Student: Take a zinc-blende crystal of the GaAs type, with its weak 200 and strong 400 reflection. If I weaken the scattering of the electrons, both get dimmer. Why do I need a dynamical theory for that?

Lecturer: Because one of them can get brighter. First the premises. A slab of thickness t has its surfaces normal to z, and the reciprocal lattice vector g lies parallel to them. The atoms are at rest, and there is no absorption or back-reflection. We keep two waves, the incident one and one diffracted one, so 200 and 400 are separate settings of the crystal. Plane waves are exp(2πi K·r) with |K| = 1/λ; refraction by the mean potential is dropped.

An electron of rest mass m and charge −e, accelerated through a voltage V_a, has

γ = 1 + eV_a/(mc²), v = c√(1 − 1/γ²), λ = h/(γmv).

Without spin, and with the square of the crystal potential V(r) dropped,

∇²ψ + 4π²[K² + U(r)]ψ = 0, U = 2γmeV/h².

Define the Born amplitude of an atom with the rest mass, f = (2πme/h²) ∫ V_atom exp(−2πi g·r) d³r, and sum over a cell of volume Ω to get F_g = Σ f_j exp(−2πi g·r_j). The Fourier coefficients of U are then U_g = γF_g/(πΩ).

Student: Nothing there makes a beam brighter.

Lecturer: Insert ψ = φ₀(z) exp(2πi K·r) + φ_g(z) exp[2πi(K + g)·r]. Take slowly varying amplitudes, dropping their second derivatives, and stay near the Bragg angle, sin θ_B = λg/2, so that K_z = K cos θ_B. With the phase of U_g absorbed into φ_g,

dφ₀/dz = (iπ/ξ_g) φ_g,
dφ_g/dz = (iπ/ξ_g) φ₀ + 2πi s φ_g.

Here s = (K² − |K + g|²)/(2K_z) is the excitation error, and the extinction distance is

ξ_g = K cos θ_B/|U_g| = πΩ cos θ_B/(λγ|F_g|).

Solutions proportional to exp(2πi qz) require q(q − s) = 1/(4ξ_g²). This is a hyperbola with asymptotes q = 0 and q = s, and its branches are

q± = (s ± s_eff)/2, s_eff = √(s² + 1/ξ_g²).

Their separation s_eff, a gap in wave number at fixed energy, has its minimum 1/ξ_g at s = 0. The combination of the two solutions with φ₀ = 1 and φ_g = 0 at the entrance is φ_g = i exp(iπsz) sin(πz s_eff)/(ξ_g s_eff). The diffracted fraction is therefore

I_g = sin²(πt s_eff)/(ξ_g s_eff)².

Student: And where do weak and strong come in?

Lecturer: Through F_g. Put atoms A on a face-centred cubic lattice of constant a, and atoms B on the same lattice shifted by (1/4, 1/4, 1/4)a. The shift gives a phase factor −1 for 200 and +1 for 400:

F_200 = 4(f_A − f_B), F_400 = 4(f_A + f_B).

Model each atom by the potential Ze exp(−r/R)/(4πε₀r). With a₀ the Bohr radius, its Born amplitude is

f = (2Z/a₀)/(4π²g² + 1/R²).

Take the nuclear charges of Ga and As, Z_A = 31 and Z_B = 33, an assumed a = 0.56 nm and an assumed common screening length R = 0.02 nm. All our numbers belong to this model, not to real GaAs. At 200 kV,

ξ_200 = 1570 nm, minimum gap 6.37 × 10⁻⁴ nm⁻¹,
ξ_400 = 73.8 nm, minimum gap 0.0136 nm⁻¹.

Our reference is t = 50 nm and s = 0, where I_200 = 0.00997 and I_400 = 0.719. We change one thing at a time from there.

Student: I want the signs before you calculate.

Lecturer: At s = 0 write I_g = sin²x with x = πt/ξ_g. Then

d ln I_g/d ln x = 2x cot x.

This tends to 2 for small x, is positive below π/2, and is negative between π/2 and π. The 200 beam has x = 0.100 and a slope of 1.99, so it follows x². The 400 beam has x = 2.13 and a slope of −2.66: it has passed its first maximum and is handing intensity back. In the changes at s = 0 that follow, each x stays in its own interval.

Student: Then make the slab thicker. More atoms must diffract more.

Lecturer: A thicker slab raises both x values in proportion, so 200 should gain roughly as t², and 400 should lose. At 60 nm the square law predicts a factor 1.44 for 200. The full formula gives I_200 = 0.0143, a factor 1.44, while I_400 falls to 0.306. The extinction distances and minimum gaps do not contain t and stay put.

Student: Now raise the voltage to 300 kV. The coupling U_g grows with γ, so ξ_g must shrink.

Lecturer: You forgot the wavelength. Since λγ = h/(mv),

ξ_g = πΩmv cos θ_B/(h|F_g|).

Both v and cos θ_B rise, so ξ_g grows and the gap narrows. Both x values fall: 200 should dim roughly as 1/v², and 400 should climb back toward its maximum.

The speed rises by a factor 1.12, which predicts a factor 0.802 for 200. The calculation gives ξ_200 = 1750 nm and ξ_400 = 82.4 nm. I_200 is multiplied by 0.802, and I_400 rises to 0.891. There is your brighter beam from weaker scattering per unit depth.

The first maximum of the 400 beam moves from 36.9 to 41.2 nm as the voltage rises, so in our 50 nm slab, on the falling side of that maximum, the beam brightens, while 200 is still on its initial rise and dims. The curves show I_g against thickness at s = 0 for 200 and 300 kV, with I_200 magnified tenfold.

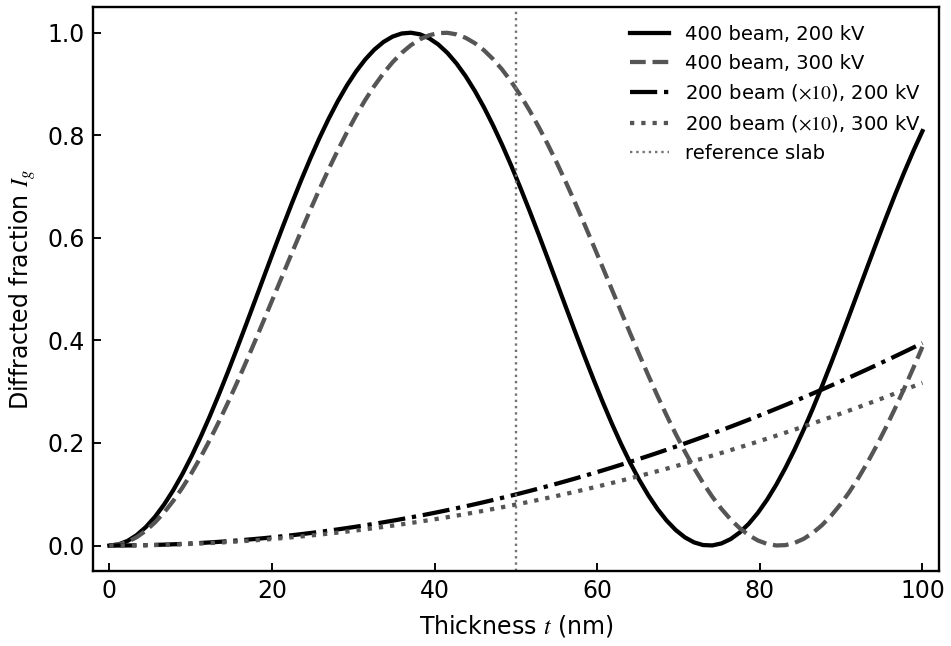

Student: Then replace a fraction p = 0.05 of the A atoms by lighter ones, with Z_C = 13 as in aluminium. Lighter atoms scatter less. Surely 200 fades.

Lecturer: Use the site-averaged potential, with a and R held fixed, so that Z_A becomes Z̄ = Z_A + p(Z_C − Z_A). Then

ξ_200 ∝ 1/|Z_B − Z̄|, ξ_400 ∝ 1/(Z_B + Z̄).

Lowering Z̄ widens the difference and reduces the sum. The 200 gap opens and the 400 gap narrows, and the relative change is larger for 200 by the factor (Z_B + Z_A)/(Z_B − Z_A) = 32. Both beams should brighten, for opposite reasons: x rises for 200 and falls for 400.

The 200 gap grows by a factor 1.45, and I_200 by a factor 2.09. The 400 gap shrinks by 1.4 percent, and I_400 rises to 0.746.

Student: So heavier atoms dim both?

Lecturer: At this fraction, yes. With Z_C = 49, as in indium, I_200 is multiplied by 0.303, and I_400 falls to 0.692. But the 200 response reverses at p = (Z_B − Z_A)/(Z_C − Z_A), which is 0.111 in this model. There F_200 vanishes, the gap closes, the hyperbola collapses onto its asymptotes, and I_200 is zero. Beyond that fraction the gap reopens.

Student: Last try: tilt by δθ = 0.001 rad. The prefactor of the sine squared is 1/(1 + s²ξ_g²). With its long extinction distance, 200 must suffer far more.

Lecturer: At an angle θ to the reflecting planes, s = (2Kg sin θ − g²)/(2K cos θ), so s = g δθ to first order. Your prefactor does drop to 0.0308 for 200, against 0.783 for 400. But the argument of the sine grows too. Keep x = πt/ξ_g and write

I_g = x² (sin y/y)², y² = x² + (πts)².

Now use Euler's product, sin y/y = Π[1 − y²/(nπ)²] over n = 1, 2, …. While y < π, each factor is positive and falls as y² grows, so both beams dim, for either sign of the tilt. Each factor loses a larger fraction if y² starts higher or grows by more. The 400 beam starts higher, and with twice the g its y² grows four times as much. So 400 should lose the larger fraction.

Student: Against the prefactor? Show me.

Lecturer: The tilt takes y to 0.570 for 200 and to 2.41 for 400, both below π. The branch separation s_eff grows by a factor 5.70 for 200 and 1.13 for 400. For 200 the faster beat between the branches makes up for most of the smaller prefactor, and the beam keeps 90 percent of its intensity. The 400 beam keeps 49 percent.